\section{Reading a phonon mean free path off the Knudsen minimum}

\subsection{Readings and question}

Three diamond films at 75 K carry heat along their plane. The in-plane conductivities $\kappa$ below are made for this exercise and rounded as data are. Each has an independent standard error of 2\%, the temperature has one of 0.5 K, and the thicknesses $W$ are taken as known.

\begin{center}
\begin{tabular}{cccc}
film & $W$ ($\mu$m) & $\kappa$ (W m$^{-1}$ K$^{-1}$) & $\kappa/W$ (W m$^{-2}$ K$^{-1}$)\\
A & 1.0 & 268 & 2.68 × 10⁸\\
B & 10 & 2260 & 2.26 × 10⁸\\
C & 50 & 18700 & 3.74 × 10⁸
\end{tabular}
\end{center}

The ratio $\kappa/W$ is lowest in the middle film. Find the normal-scattering mean free path $l$ and the phonon speed $v$ from films B and C, then test the result on film A.

\subsection{Kinetic model}

The model has three acoustic branches with $\omega=vk$, one value of $l$ for all phonons, normal scattering only, and diffuse walls at $y=0$ and $y=W$. The heat capacity per volume is $C$, and $G=-dT/dx$ is uniform.

Write the deviation from the local Planck distribution $n_0$ as $(\partial n_0/\partial T)\,\Omega_x h(y,\mu)$, where $\Omega$ is the direction of travel and $\mu=\Omega_y$. Normal scattering relaxes $h$ to a drift amplitude $A(y)$, which momentum conservation fixes:
\begin{equation}
\mu\,\frac{\partial h}{\partial y}+\frac{h-A}{l}=G,\qquad
A=\frac34\int_{-1}^{1}(1-\mu^2)\,h\,d\mu .
\end{equation}
Phonons leaving a diffuse wall have $h=0$. The heat flux is $CvA/3$, so with $\mathrm{Kn}=l/W$ and a bar for the average over $y$,
\begin{equation}
F(\mathrm{Kn})\equiv\frac{\kappa}{CvW}=\frac{\bar A}{3GW}.
\end{equation}

\subsection{Thick films}

Multiply the transport equation by $\frac34(1-\mu^2)$ and integrate over $\mu$. The scattering term drops out, leaving $d\Pi/dy=G$ with $\Pi=\frac34\int(1-\mu^2)\mu h\,d\mu$. For $\mathrm{Kn}\ll1$, $h\simeq A-l\mu A'$ gives $\Pi=-lA'/5$ and $A''=-5G/l$.

Maxwell's wall closure uses this $h$ for arriving phonons and zero for departing ones. At $y=0$ it equates $-3A/16-lA'/10$ to $-lA'/5$, hence $A=8lA'/15$. Averaging the parabola with this slip gives
\begin{equation}
F_{\rm Maxwell}=\frac{5}{36\,\mathrm{Kn}}+\frac49 .
\end{equation}

\subsection{All thicknesses}

Let $\delta=W/l=2a$, and measure $t$ from mid-film in units of $l$. Integrating along the rays turns the problem into one for $S=1+A/(lG)$:
\begin{equation}
S=1+\mathcal K S,\qquad
(\mathcal K S)(t)=\frac34\int_{-a}^{a}\!ds\,S(s)\int_0^1\frac{1-\mu^2}{\mu}\,e^{-|t-s|/\mu}\,d\mu ,
\end{equation}
and $F=(\bar S-1)/(3\delta)$. The kernel is symmetric and positive, and $\mathcal K1<1$ in a finite film, so $1-\mathcal K$ is positive definite. Completing the square then shows, for any trial $p$,
\begin{equation}
\int S\,dt\;\ge\;2\int p\,dt-\int p\,(1-\mathcal K)p\,dt .
\end{equation}

Take $p=c_0+c_1t^2$. At fixed $\mu$, the integral $\mu^{-1}\int_{-a}^{a}e^{-|t-s|/\mu}f(s)\,ds$ equals
\begin{equation}
\begin{aligned}
f=1:&\quad 2-2e^{-a/\mu}\cosh(t/\mu),\\
f=s^2:&\quad 2t^2+4\mu^2-2(a^2+2a\mu+2\mu^2)\,e^{-a/\mu}\cosh(t/\mu).
\end{aligned}
\end{equation}
With $J_n=\int_0^1\mu^n(1-\mu^2)e^{-\delta/\mu}d\mu$, the matrix elements of $1-\mathcal K$ between $1$ and $t^2$ are
\begin{equation}
\begin{aligned}
Q_{00}&=\tfrac32\left[\tfrac14-J_1\right],\\
Q_{01}&=\tfrac32\left[\tfrac{a^2}{4}-\tfrac{4a}{15}+\tfrac16-a^2J_1-2aJ_2-2J_3\right],\\
Q_{11}&=\tfrac32\left[\tfrac{a^4}{4}-\tfrac{8a^3}{45}+\tfrac16-a^4J_1-4a^3J_2-8a^2J_3-8aJ_4-4J_5\right].
\end{aligned}
\end{equation}
Maximising the bound over $c_0$ and $c_1$ yields
\begin{equation}
F_2=\frac{1}{3\delta}\left[\delta\,\frac{Q_{11}-\frac23a^2Q_{01}+\frac19a^4Q_{00}}{Q_{00}Q_{11}-Q_{01}^2}-1\right]\le F .
\end{equation}

\textbf{Small Kn.} Dropping the $J_n$ and expanding gives $F_2\to5/(36\,\mathrm{Kn})+{}$0.483. This constant exceeds $4/9$. Since $F\ge F_2$, Maxwell's closure underestimates the slip term of the kinetic equation.

\textbf{Large Kn.} Let $k$ be the average and $M$ the maximum of $\mathcal K1$ over the film. The series $S=1+\mathcal K1+\mathcal K^21+\dots$ gives $k\le\bar S-1\le k/(1-M)$, and $M\to0$ as $\delta\to0$. From $k=1-Q_{00}/\delta$, with Euler's constant $\gamma$,
\begin{equation}
F\to\frac14\left(\ln\mathrm{Kn}+1-\gamma\right).
\end{equation}

$F$ is continuous and grows without bound at both ends, so it has a minimum between them. For $F_2$ it lies at $\mathrm{Kn}={}$1.58, with the value 0.733.

\subsection{Inversion}

The product $Cv$ is common to all films and cancels from the ratio
\begin{equation}
\frac{\kappa_C/W_C}{\kappa_B/W_B}=\frac{F_2(l/W_C)}{F_2(l/W_B)} .
\end{equation}
The readings make the left side 1.65. The root with $W_B/l$ between $1/3$ and 3 is $W_B/l={}$1.03, hence
\[
l=\text{9.66 }\mu\text{m}.
\]
Film B then gives $Cv=\kappa_B/(W_BF_2)={}$3.01 × 10⁸ W m$^{-2}$ K$^{-1}$.

The speed follows from the Debye heat capacity. The compiled Debye temperature of diamond, 2250 K (Råsander 2015), puts the upper limit of the Debye integral at 30. Replacing it by infinity changes the integral by less than one part in a million, so
\begin{equation}
Cv=\frac{2\pi^2}{5}\,\frac{k_B^4T^3}{\hbar^3v^2},\qquad
v=\left(\frac{2\pi^2k_B^4T^3}{5\hbar^3\,Cv}\right)^{1/2},
\end{equation}
where $Cv$ on the right is the fitted product. The result is $v={}$1.31 × 10⁴ m/s.

As a check on the trial function, adding $t^4$ to $p$ raises $F_2$ by 0.023\% for film B and by 0.086\% for film C. Both shifts are below the reading error.

\subsection{How the errors carry through}

Let $s_i=d\ln F_2/d\ln\mathrm{Kn}$ at film $i$. Differentiating $\ln\kappa_i=\ln(Cv)+\ln W_i+\ln F_2(l/W_i)$ for B and C and solving the two equations gives
\begin{equation}
d\ln l=\frac{d\ln\kappa_B-d\ln\kappa_C}{s_B-s_C},\qquad
d\ln(Cv)=\frac{s_B\,d\ln\kappa_C-s_C\,d\ln\kappa_B}{s_B-s_C}.
\end{equation}
For independent relative errors $\epsilon$ in the conductivities,
\begin{equation}
\frac{\sigma_l}{l}=\frac{\sqrt2\,\epsilon}{|s_B-s_C|},\qquad
\frac{\sigma_{Cv}}{Cv}=\epsilon\,\frac{\sqrt{s_B^2+s_C^2}}{|s_B-s_C|},\qquad
\frac{\sigma_v^2}{v^2}=\frac14\frac{\sigma_{Cv}^2}{(Cv)^2}+\frac94\frac{\sigma_T^2}{T^2}.
\end{equation}
Here $s_B={}$−0.0953 and $s_C={}$−0.552. The standard errors are 6.2\% in $l$ and 1.6\% in $v$.

If film B lay at the minimum of $F_2$, then $s_B=0$ and $\sigma_{Cv}/(Cv)$ reduces to $\epsilon$: film B alone would fix $Cv$, while film C would supply $l$.

\subsection{Test on the thin film}

The fitted pair predicts $\kappa_A={}$265 W m$^{-1}$ K$^{-1}$, against the reading of 268. The logarithm of reading over prediction has variance
\begin{equation}
\epsilon^2\left[1+\frac{(s_A-s_C)^2+(s_B-s_A)^2}{(s_B-s_C)^2}\right].
\end{equation}
Its standard error is 3.9\%, and the deviation found is 1.3\%. The third film therefore agrees with the two fitted parameters within one standard error.

The variational $F_2$ is compared with Maxwell's closure over the range of $\mathrm{Kn}$ that the films span, and the readings at 75 K are placed with the fitted $l={}$9.66 $\mu$m and $Cv={}$3.01 × 10⁸ W m$^{-2}$ K$^{-1}$. The two curves run close together for thick films, but only $F_2$ passes through a minimum and rises again. Films B and C lie on $F_2$ because they fix the fit, while film A tests it on the rising side, where Maxwell's closure falls far below the reading.

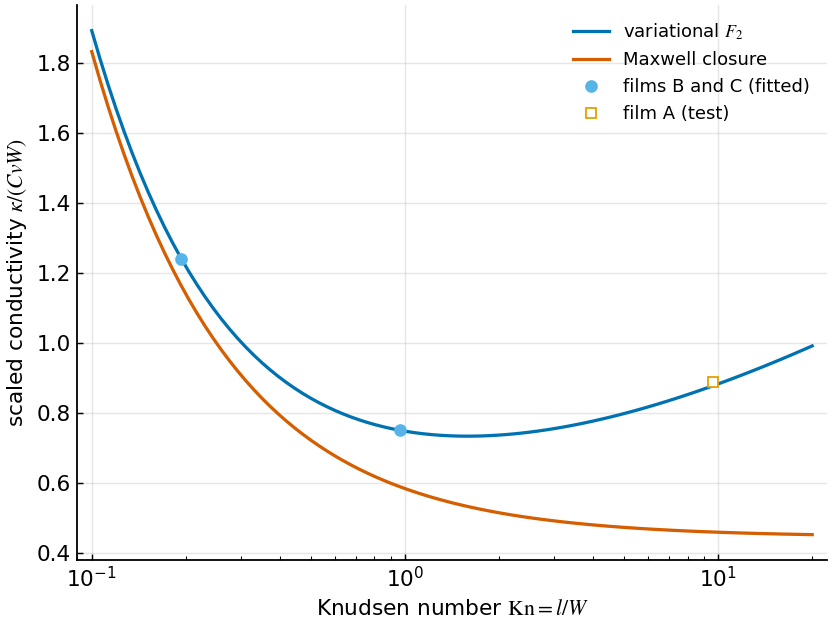

